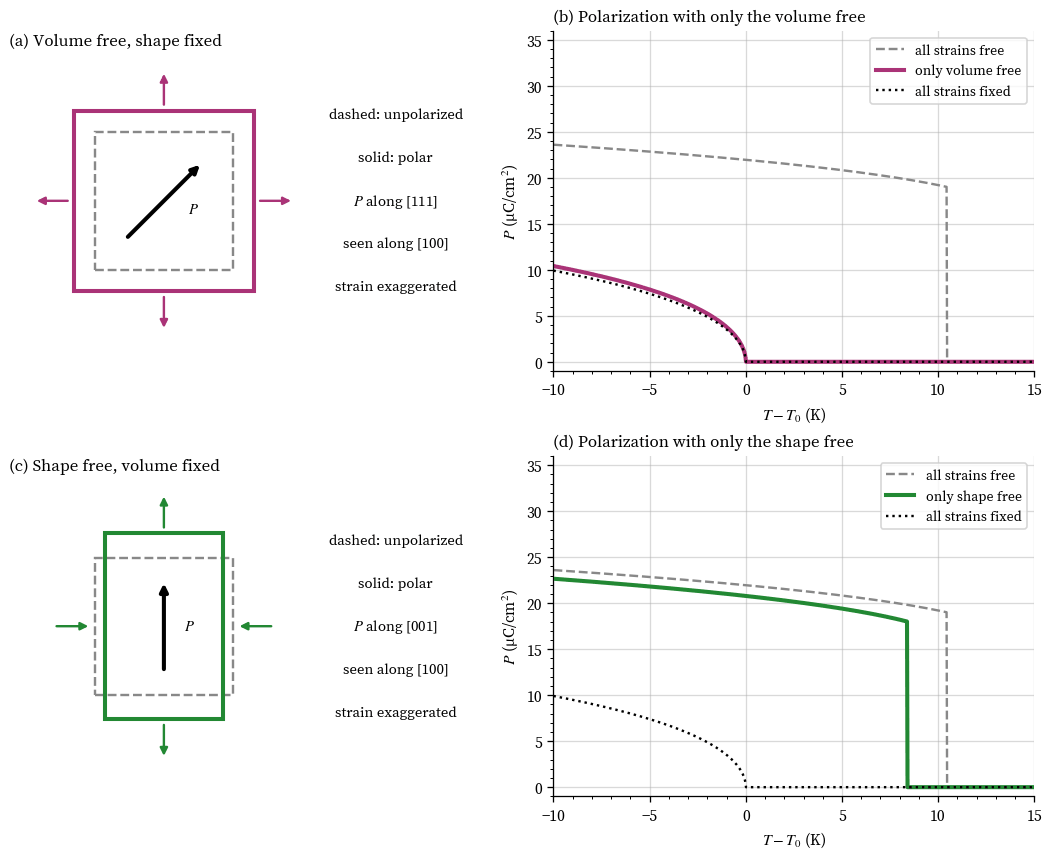

The curves come from a mean-field model of a ferroelectric with parameters in the regime of barium titanate. At each temperature the energy is minimized over a uniform polarization $P$ and whichever strains are free. $T_0$ is the temperature at which the unpolarized state loses its stability.

Suppose that you have only the grey dashed curve, and that two parameter sets reproduce it equally well, both with $P$ along [001]:

- **Feedback:** with all strains fixed, the onset is continuous. The jump exists because polarization deforms the cell, and the deformation favours more polarization.
- **Built-in:** the jump along [001] is already present with all strains fixed. The deformation accompanies it but is not needed.

The two sets share the same elastic constants, sextic coefficient and coupling of polarization to volume. They differ in the remaining terms. The feedback set is the one used for all the curves drawn.

You can afford one more run, and its only output is the size of $P$ against temperature. **Which run tells the two explanations apart?**

**A.** Hold the volume, let the shape relax, and see whether the jump survives.

**B.** Leave all strains free, and determine the height and temperature of the jump much more precisely.

**C.** Hold the shape cubic, let the volume relax, and see whether the jump survives.

**D.** Leave all strains free, apply hydrostatic pressure, and measure how far the transition moves. Assume linear elasticity.

---

**Answer: C**

Follow the magenta curve in panel (b) down to zero. It arrives without a vertical step, close beside the dotted curve for fixed strains. Freeing the volume therefore does very little, and a run with the shape held is almost as good a test as one with every strain held. The feedback set predicts a continuous onset.

The built-in set predicts a jump. Its quartic coefficient along [001] is negative before any strain responds, and relaxing the volume can only lower it further.

How fine must the temperature grid be? Take the hardest case, a built-in set whose fixed-strain quartic coefficient is only just below zero. Volume relaxation lowers it by 1.27 eV/Å⁴, so run C sees $b=-1.27$ eV/Å⁴. With the sextic coefficient $c=1600$ eV/Å⁶, the polar displacement $u_0$ at the transition follows from

$$u_0^2=-\frac{3b}{4c}=\frac{3\times1.27}{4\times1600}=5.95\times10^{-4}\ \text{Å}^2,\qquad u_0=0.0244\ \text{Å}.$$

At 250 μC/cm² per ångström, this is a jump of 6.1 μC/cm². It occurs where the quadratic coefficient equals $3b^2/(16c)=1.89\times10^{-4}$ eV/Å². That coefficient rises by 0.0017 eV/Å² per kelvin, which puts the jump only 0.11 K above $T_0$.

The transition temperature is thus a poor discriminator in this case, but the first nonzero value of $P$ is a good one. Read the magenta curve at $-5$ K and scale it by $\sqrt{0.1/5}\approx0.14$, since $P$ grows roughly as the square root of the distance below $T_0$. The result is about 1 μC/cm². On a 0.1 K grid, the first polar point therefore lies near or below 1 for feedback, and at 6 or more for a built-in jump. On a 5 K grid the two could be confused.

If the run can also report direction, there is a second check. Compare the arrows in panels (a) and (c): in the feedback set, holding the shape turns the polarization away from [001].

To carry the plan over to a real crystal, the shape must be held everywhere, not just on average. A crystal gripped at its surface may split into domains whose shape strains cancel overall while each domain still relaxes. A jump could then survive even though feedback causes it.

**Why the other runs fail**

**A.** Panel (d) shows the feedback prediction: the green curve still drops vertically, a little to the left of the grey one. The built-in set predicts *the same green curve*. Both sets have the same quartic coefficient along [001] when all strains are free, and both lose the same volume contribution when the volume is held. What remains is equal, whatever share of it comes from the shape. The run shows that volume relaxation is unnecessary for the jump, which both explanations accept.

**B.** With $c$ given, the height and temperature of the jump depend on the relaxed quartic coefficient. They do not reveal how much of it was present at fixed strain and how much relaxation added. Greater precision fixes the total more tightly and leaves the division open.

**D.** In linear elasticity, pressure changes the quadratic coefficient and leaves the relaxed quartic one alone. The whole grey curve slides along the temperature axis with its jump height unchanged. The size of the slide is set by the volume coupling and the elastic constants, which the two sets share, so they predict the same shift.